**Student:** Two copper holes, one oxygen between them, and a right angle at the oxygen. Each copper talks to its own p orbital, and the two p orbitals are orthogonal. Hopping alone can't take a hole from one copper to the other, so I say the exchange is zero.

**Lecturer:** The first half of that is right, and we'll prove it. The conclusion fails because both holes can visit the oxygen at once, and there they interact. Let's fix the premises.

- We count holes. The vacuum has filled d and p shells. Each copper has one orbital, $d_1$ or $d_2$, and the unperturbed state has one hole in each, at energy zero.
- A hole on oxygen costs $\Delta>0$. Two holes on one copper cost $U_d>0$. Holes on different atoms do not interact.
- The oxygen has two p orbitals in the Cu–O–Cu plane. Let $\mathbf e_1,\mathbf e_2$ be unit vectors from the oxygen to the coppers, with $\mathbf e_1\cdot\mathbf e_2=\cos\theta$. I write $e_i$ for the p orbital along $\mathbf e_i$.
- Copper $i$ hybridises with $e_i$ alone, with real amplitude $t$. There is no direct Cu–Cu or O–O hopping.
- Two holes in different orthogonal p orbitals have interaction energy $U'-J_H$ as a triplet and $U'+J_H$ as a singlet, with $J_H>0$. This is the Hund coupling.

I abbreviate $W=2\Delta+U'$ and assume $W>J_H$. We work to the lowest order in $t$ that splits singlet from triplet.

**Student:** And the sign convention for $J$?

**Lecturer:** The spin Hamiltonian is $J\,\mathbf S_1\cdot\mathbf S_2$ for the bond. The product $\mathbf S_1\cdot\mathbf S_2$ equals $1/4$ in the triplet and $-3/4$ in the singlet, so

$$J=E_T-E_S .$$

Negative $J$ is ferromagnetic.

### The perturbation formula

**Student:** The four spin states are degenerate at $t=0$. Don't you need degenerate perturbation theory?

**Lecturer:** Total spin and its projection are conserved. For given values of both, there is one unperturbed state of energy zero, so the nondegenerate formula applies in each sector. I separate off the spin part and write the spatial part as

$$|a,b\rangle_\epsilon=\frac{a\otimes b+\epsilon\, b\otimes a}{\sqrt2},\qquad \epsilon=+1\ \text{(singlet)},\quad \epsilon=-1\ \text{(triplet)} .$$

The starting state is $|0\rangle=|d_1,d_2\rangle_\epsilon$. From the definition, overlaps are

$$\langle a,b|a',b'\rangle_\epsilon=\langle a|a'\rangle\langle b|b'\rangle+\epsilon\,\langle a|b'\rangle\langle b|a'\rangle .$$

The hybridisation $V$ changes the number of oxygen holes by one, so odd orders vanish. After one hop the energy is $\Delta$, whichever hole moved. Define the state reached after two hops, with the return to the start removed:

$$|\chi\rangle=\frac{1}{\Delta}\bigl(1-|0\rangle\langle0|\bigr)V^2|0\rangle .$$

Rayleigh–Schrödinger theory then gives

$$E^{(2)}=-\frac{\langle0|V^2|0\rangle}{\Delta},\qquad
E^{(4)}=-\langle\chi|H_0^{-1}|\chi\rangle+\frac{\langle0|V^2|0\rangle^2}{\Delta^3}.$$

The minus sign in the first part of $E^{(4)}$ comes from three negative energy denominators. The second part is $-E^{(2)}\langle0|V^2|0\rangle/\Delta^2$.

**Student:** That second part is positive. Couldn't it spoil the splitting?

**Lecturer:** Compute it. One hop gives

$$V|0\rangle=t\,|e_1,d_2\rangle_\epsilon+t\,|d_1,e_2\rangle_\epsilon .$$

The two terms are orthogonal, because different coppers are occupied, and each has norm one. Hence $\langle0|V^2|0\rangle=2t^2$ for both values of $\epsilon$. The second-order energy and the positive part of $E^{(4)}$ are the same for singlet and triplet. They cancel in $J$, and we need only $|\chi\rangle$.

### The right angle

**Lecturer:** Put $\theta=\pi/2$. From $|e_1,d_2\rangle_\epsilon$, the oxygen hole can go back to $d_1$, which restores $|0\rangle$. It cannot go to $d_2$, since $e_1$ is orthogonal to $e_2$. That is your statement. But the other hole can hop onto the oxygen, giving $|e_1,e_2\rangle_\epsilon$. The other one-hop state leads to the same two-hole state, with the same sign. Therefore

$$|\chi\rangle=\frac{2t^2}{\Delta}\,|e_1,e_2\rangle_\epsilon .$$

**Student:** So the factor 2 is the choice of which hole leaves first?

**Lecturer:** Yes. Squaring it gives 4: two orders of leaving times two orders of returning. The state $|e_1,e_2\rangle_\epsilon$ has norm one and energy $W+\epsilon J_H$. So, apart from the common terms,

$$E_S\to-\frac{4t^4}{\Delta^2}\frac{1}{W+J_H},\qquad
E_T\to-\frac{4t^4}{\Delta^2}\frac{1}{W-J_H}.$$

Subtracting and using a common denominator,

$$J=-\frac{4t^4}{\Delta^2}\left[\frac{1}{W-J_H}-\frac{1}{W+J_H}\right]
=-\frac{8t^4J_H}{\Delta^2\left[(2\Delta+U')^2-J_H^2\right]} .$$

This is the exchange from one bridging oxygen.

**Student:** I still object. No hole can hop across the oxygen. Where does the splitting come from?

**Lecturer:** No single hole needs to hop across from copper to copper. The energy of the virtual state with both holes on the oxygen depends on the total spin. The triplet has the smaller denominator, so it is lowered more. Set $J_H=0$ and the bracket vanishes. In that limit your original claim holds at this order.

### Opening the angle

**Student:** Now tilt the bond. If I add the usual superexchange, do I get a term in $\cos\theta$ or in $\cos^2\theta$?

**Lecturer:** The amplitude for crossing the oxygen is proportional to $\cos\theta$, and the energy contains its square. But the p orbitals $e_1$ and $e_2$ now overlap, so we also need the energy of two holes in the same p orbital. I add one premise: for orthogonal p orbitals $x,y$ in the plane, the same-orbital repulsion is $U=U'+2J_H$ and the pair-hopping amplitude between $x\otimes x$ and $y\otimes y$ is $J_H$.

In the space of those two pair states, the interaction matrix has diagonal elements $U$ and off-diagonal elements $J_H$. Its eigenvalues are $U-J_H=U'+J_H$ and $U+J_H=U'+3J_H$. The higher one belongs to

$$|s\rangle=\frac{x\otimes x+y\otimes y}{\sqrt2}.$$

So there are two singlets at $U'+J_H$, one at $U'+3J_H$, and the triplet at $U'-J_H$.

**Student:** How much of each is in $|e_1,e_2\rangle_\epsilon$?

**Lecturer:** Use the overlap rule. The squared norm is $1+\epsilon\cos^2\theta$. For the triplet this is $\sin^2\theta$, all at interaction energy $U'-J_H$. For the singlet, the overlap with $|s\rangle$ is

$$\langle s|e_1,e_2\rangle_+=\frac{2\,\mathbf e_1\cdot\mathbf e_2}{\sqrt2\sqrt2}=\cos\theta .$$

The singlet thus has weight $\cos^2\theta$ at $U'+3J_H$, and the remaining weight, $1$, at $U'+J_H$.

There is also the crossing you asked about. A hole starting on one copper reaches the other with amplitude $t^2\cos\theta/\Delta$, so $|\chi\rangle$ gains

$$\frac{t^2\cos\theta}{\Delta}\bigl(|d_1,d_1\rangle_\epsilon+|d_2,d_2\rangle_\epsilon\bigr).$$

For the triplet these states vanish, which is the Pauli principle. For the singlet, $|d_i,d_i\rangle_+=\sqrt2\,d_i\otimes d_i$ has squared norm 2. The two coppers together lower the singlet by $4t^4\cos^2\theta/(\Delta^2U_d)$.

Collecting all terms for one bridge,

$$J_1(\theta)=\frac{4t^4}{\Delta^2}\left[\frac{1}{W+J_H}+\frac{\cos^2\theta}{W+3J_H}-\frac{\sin^2\theta}{W-J_H}+\frac{\cos^2\theta}{U_d}\right].$$

Replace $\sin^2\theta$ by $1-\cos^2\theta$:

$$J_1(\theta)=\frac{4t^4}{\Delta^2}\left[-\frac{2J_H}{W^2-J_H^2}+G_1\cos^2\theta\right],$$

$$G_1=\frac{1}{W-J_H}+\frac{1}{W+3J_H}+\frac{1}{U_d}.$$

The first term is the right-angle result. The second is antiferromagnetic and proportional to $\cos^2\theta$.

### Two bridges

**Student:** If two oxygens bridge the same pair of coppers, I double $J_1$. Done?

**Lecturer:** At the right angle, yes. Away from it, no, because amplitudes add before they are squared. Let the second oxygen be the mirror image of the first in the plane that contains the Cu–Cu line and is perpendicular to the plane of the four atoms. Both copper orbitals have the same parity under this mirror. Then the product of the two hopping amplitudes across one oxygen equals that across the other. The signs of the orbitals can be chosen so that all four hoppings are $t$.

Call the p orbitals of the second oxygen $f_1,f_2$, again with overlap $\cos\theta$. Copper $i$ now couples to $e_i+f_i$, and

$$|\chi\rangle=\frac{2t^2}{\Delta}|e_1+f_1,e_2+f_2\rangle_\epsilon+\frac{2t^2\cos\theta}{\Delta}\bigl(|d_1,d_1\rangle_\epsilon+|d_2,d_2\rangle_\epsilon\bigr).$$

There are three kinds of virtual state:

1. **Both holes on the same oxygen.** Each oxygen contributes as before, so this part doubles.
2. **Both holes on one copper.** The crossing amplitude doubles, so this part is multiplied by 4.
3. **One hole on each oxygen**, at energy $2\Delta$. The state is $|e_1,f_2\rangle_\epsilon+|f_1,e_2\rangle_\epsilon$.

**Student:** The third kind has no interaction at all. Surely it cannot tell singlet from triplet.

**Lecturer:** Its norm can. The two terms have overlap $\epsilon\cos^2\theta$ by our rule, because $e_1$ overlaps $e_2$ and $f_1$ overlaps $f_2$. The squared norm is $2+2\epsilon\cos^2\theta$. The singlet exceeds the triplet by $4\cos^2\theta$, which adds to $J$ the amount

$$\frac{4t^4}{\Delta^2}\,\frac{4\cos^2\theta}{2\Delta}.$$

Here the holes can change places by hopping alone: each crosses one oxygen to the other copper. The one-hop norm $\langle0|V^2|0\rangle$ becomes $4t^2$, still independent of spin. The sum is

$$J_2(\theta)=\frac{8t^4}{\Delta^2}\left[-\frac{2J_H}{W^2-J_H^2}+G_2\cos^2\theta\right],$$

$$G_2=\frac{1}{W-J_H}+\frac{1}{W+3J_H}+\frac{2}{U_d}+\frac1\Delta .$$

At $\theta=\pi/2$ this is twice the single-bridge value. Since $G_2>G_1$, the antiferromagnetic part more than doubles.

### Where the sign changes

**Student:** You haven't shown that the sign has to change. Perhaps the ferromagnetic term wins at every angle.

**Lecturer:** Let $n=1,2$ be the number of bridges. The bracket in $J_n$ is linear in $\cos^2\theta$ with positive slope $G_n$. It is negative at the right angle. Its zero is at

$$\cos^2\theta_n^*=\frac{2J_H}{(W^2-J_H^2)\,G_n}.$$

Because $G_n>1/(W-J_H)$, we have

$$\cos^2\theta_n^*<\frac{2J_H}{W+J_H}<1 .$$

The last step uses $J_H<W$. So there is one sign change between the right angle and the straight bond. The bound also shows that $\theta_n^*$ approaches the right angle as $J_H/W\to0$. That is the sense in which a small tilt suffices.

### A model for the CuGeO$_3$ angle

**Student:** Then give me numbers. For CuGeO$_3$ I was given an angle of 99°. Ferromagnetic or antiferromagnetic?

**Lecturer:** I can answer for a model bond with that angle. I assume two mirror-related bridges and these energies: $t=$ 0.3 eV, $\Delta=$ 3 eV, $U_d=$ 8 eV, $U'=$ 3 eV and $J_H=$ 0.5 eV. The results belong to the model, not to the compound.

First, $W=$ 9 eV. The right-angle formula gives $J=$ −0.0446 meV per bridging oxygen. The other results follow from $J_1$, $J_2$ and the formula for $\theta_n^*$:

| Model | Sign change at | $J$ at the given angle |
|---|---|---|
| One bridge | 101.0° | −0.0148 meV |
| Two bridges | 97.2° | 0.0511 meV |

**Student:** So at the same angle, one bridge is ferromagnetic and two bridges are antiferromagnetic. Doubling $J_1$ would have given me the wrong sign.

**Lecturer:** Yes, for these parameters. The given angle lies between the two sign changes.

How far must each model bond open before its exchange turns antiferromagnetic? The plot shows the fourth-order $J_1$ and $J_2$ against $\theta$, with $t=$ 0.3 eV, $\Delta=$ 3 eV, $U_d=$ 8 eV, $U'=$ 3 eV and $J_H=$ 0.5 eV held fixed. Both curves start negative at the right angle and rise, but $J_2$ starts lower and still crosses zero first, so at 99° the two have opposite signs.

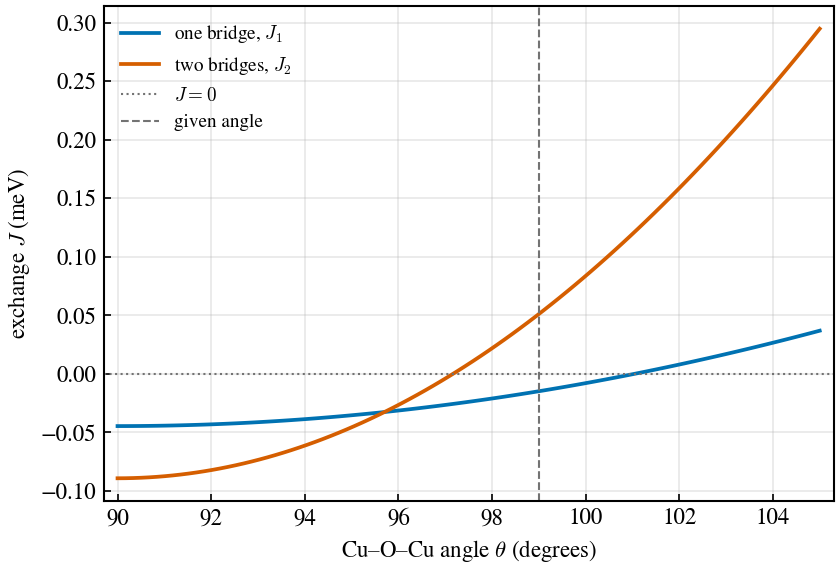

**Student:** Two terms of opposite sign nearly face each other here. How do I know the higher orders in $t$ don't turn the answer around?

**Lecturer:** Diagonalise the two-bridge model with the same parameters and no expansion in $t$. Its two copper and four oxygen orbitals give $E_T-E_S=$ 0.0488 meV, against the fourth-order value of 0.0511 meV. Both are positive, so this model bond is antiferromagnetic.